# A converged answer can still be wrong

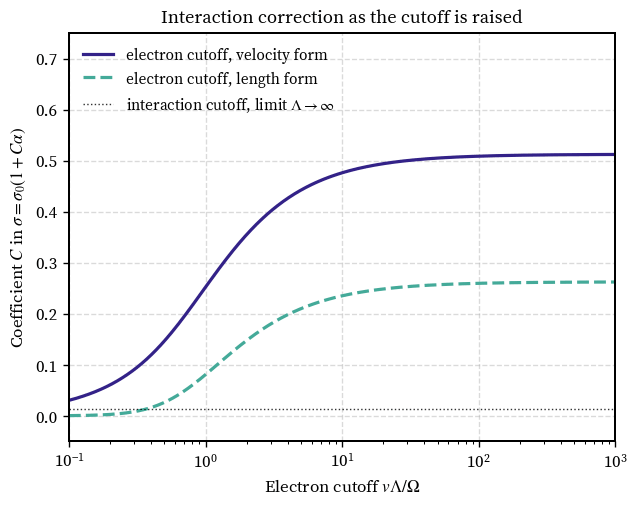

Both curves level off at the right of the figure. Normally that would settle the matter: the cutoff has been removed and the answer can be read off. But the two curves come from formulas that should be equivalent, and they level off at different heights.

The system is a model of undoped graphene: Dirac electrons of velocity $v$ at zero temperature, with Coulomb repulsion of dimensionless strength $\alpha$ kept to first order. $C$ is the resulting correction to the optical conductivity $\sigma_0$ of free electrons, evaluated at imaginary frequency $\Omega$. For the curves, electron momenta are restricted to a disk of radius $\Lambda$.

Measure the spacing at the right edge. From the solid plateau to the dashed one is about 0.25, and from there to the dotted line about 0.25 again. Equal steps suggest one error, counted twice in one formula and once in the other.

The error sits at the rim of the disk. A constant, uniform vector potential merely shifts all momenta and should drive no current, but a fixed rim spoils this shift symmetry. The rim's length grows as $\Lambda$, while the Coulomb interaction reaching it from small momenta falls as $1/\Lambda$. The product stays finite however large the disk.

As a result, the velocity $v_J$ with which electrons couple to the field exceeds the velocity $v_E$ that sets their energy by $\alpha v/4$. The velocity form contains

$$\left(\frac{v_J}{v_E}\right)^2\approx 1+\frac{\alpha}{2},$$

which adds 0.50 to $C$. The length form contains only one such ratio, which adds 0.25. Subtract these from the plateaus and both land at about 0.01, on the dotted line.

That line is the limit obtained by smoothly cutting off the interaction instead. The interaction depends only on momentum differences, so the shift symmetry survives and the two velocities change equally. A plateau shows that a limit exists; whether it is the right limit depends on the symmetry kept on the way.